# In-phase stability threshold of two antiferromagnetically coupled oscillators

**Model.** Two identical spin Hall oscillators are reduced to phases $\phi_i$, measured in the frame rotating at half the injection frequency:

$$\dot\phi_i=-\kappa\sum_j J_{ij}\sin(\phi_i-\phi_j)-\kappa_s\sin 2\phi_i,\qquad \kappa,\kappa_s>0,\quad J_{ij}=J_{ji}.$$

Positive $J_{ij}$ favours equal phases; here $J_{12}=-1$. A binary state has $\phi_i^*\in\{0,\pi\}$ and $s_i=\cos\phi_i^*=\pm1$. Define

$$L_{ij}=\delta_{ij}\sum_k J_{ik}s_is_k-J_{ij}s_is_j,$$

with least eigenvalue $\lambda_{\min}$.

Assumed coupling rate: $\kappa=$ 0.04 ns⁻¹. Assumed injection rate: $\kappa_s=$ 0.06 ns⁻¹.

**Question.** Above which $\kappa_s$ is the in-phase state $s=(1,1)$ linearly stable?

## Wrong attempt

*This derivation contains an error, and its answer is wrong.*

1. Set $\phi_i=\phi_i^*+\eta_i$ with small $\eta_i$.
2. The coupling term gives $-\kappa\sum_j L_{ij}\eta_j$.
3. The injection term gives $-\kappa_s\eta_i$.
4. Stability then requires $\kappa_s>-\kappa\lambda_{\min}$.
5. For $s=(1,1)$,
$$L=\begin{pmatrix}-1&1\\1&-1\end{pmatrix},\qquad \lambda=-2,\,0.$$
6. Wrong threshold: $\kappa_s=2\kappa=$ 0.08 ns⁻¹.

## Symptom

Take $\phi_1=u$, $\phi_2=-u$. The two equations agree and reduce, without linearisation, to

$$\dot u=(\kappa-\kappa_s)\sin 2u,\qquad \tan u(t)=\tan u(0)\,e^{2(\kappa-\kappa_s)t}.$$

At the assumed rates, start from $u(0)=$ 0.1 rad and wait 50 ns:

- full solution: $u=$ 0.0136 rad, a decay;
- wrong linearisation, with rate $2\kappa-\kappa_s=$ 0.02 ns⁻¹: $u=$ 0.272 rad, a growth.

The attempt calls unstable a state to which this perturbation returns.

## Faulty line

Line 3. Since $2\phi_i^*$ is a multiple of $2\pi$,

$$\sin(2\phi_i^*+2\eta_i)=\sin2\eta_i=2\eta_i+O(\eta_i^3).$$

The injection term therefore gives $-2\kappa_s\eta_i$. The attempt dropped the inner derivative of $\sin2\eta_i$.

## Mended derivation

At a binary state $\sin(\phi_i^*-\phi_j^*)=0$ and $\cos(\phi_i^*-\phi_j^*)=s_is_j$. To first order,

$$\dot\eta_i=-\kappa\sum_jJ_{ij}s_is_j(\eta_i-\eta_j)-2\kappa_s\eta_i
=-\sum_j\left(\kappa L_{ij}+2\kappa_s\delta_{ij}\right)\eta_j.$$

$L$ is real and symmetric, so its eigenvectors span all perturbations. A mode with eigenvalue $\lambda$ has rate $-(\kappa\lambda+2\kappa_s)$. All rates are negative if and only if

$$\boxed{2\kappa_s>-\kappa\lambda_{\min}}$$

For the two oscillators:

| State | Eigenvalues of $L$ | Stable for |
|---|---|---|
| in phase, $s_1s_2=1$ | $-2,\ 0$ | $\kappa_s>\kappa$ |
| antiphase, $s_1s_2=-1$ | $0,\ 2$ | $\kappa_s>0$ |

The in-phase threshold is $\kappa_s=\kappa=$ 0.04 ns⁻¹. The rate $2(\kappa-\kappa_s)$ of its antisymmetric mode matches the full solution above.

## Size of the error

The slip doubles the threshold: 0.08 ns⁻¹ instead of 0.04 ns⁻¹, too high by 0.04 ns⁻¹.

The Ising energy $-J_{12}s_1s_2=s_1s_2$ is lowest in antiphase. For $\kappa<\kappa_s<2\kappa$ the slip declares the higher-energy in-phase state unstable, yet it is stable and can hold the machine in the wrong answer. The assumed $\kappa_s$ lies in this window. Of the two binary arrangements, antiphase alone is linearly stable for $0<\kappa_s<\kappa$.

At which injection rate does the antisymmetric mode of the in-phase state stop growing? The plot shows its linear growth rate against $\kappa_s$, with $\kappa=$ 0.04 ns⁻¹ held fixed, from the mended derivation and from the wrong attempt. The mended rate crosses zero at $\kappa_s=\kappa$ and the wrong one only at $\kappa_s=2\kappa$, so at the assumed $\kappa_s$ between them the two rates have opposite signs.

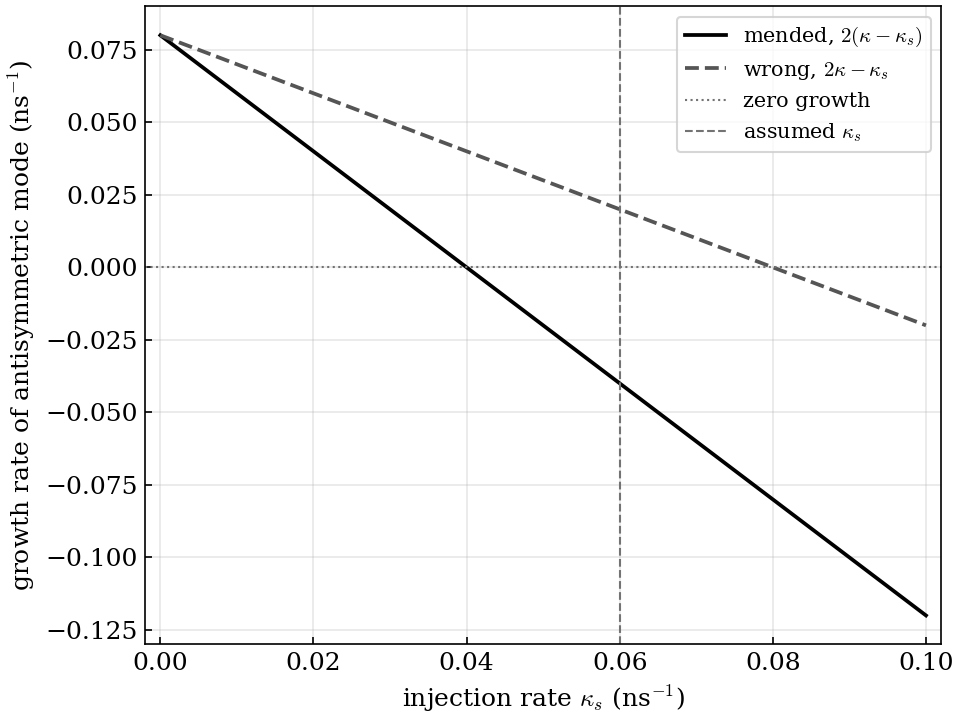

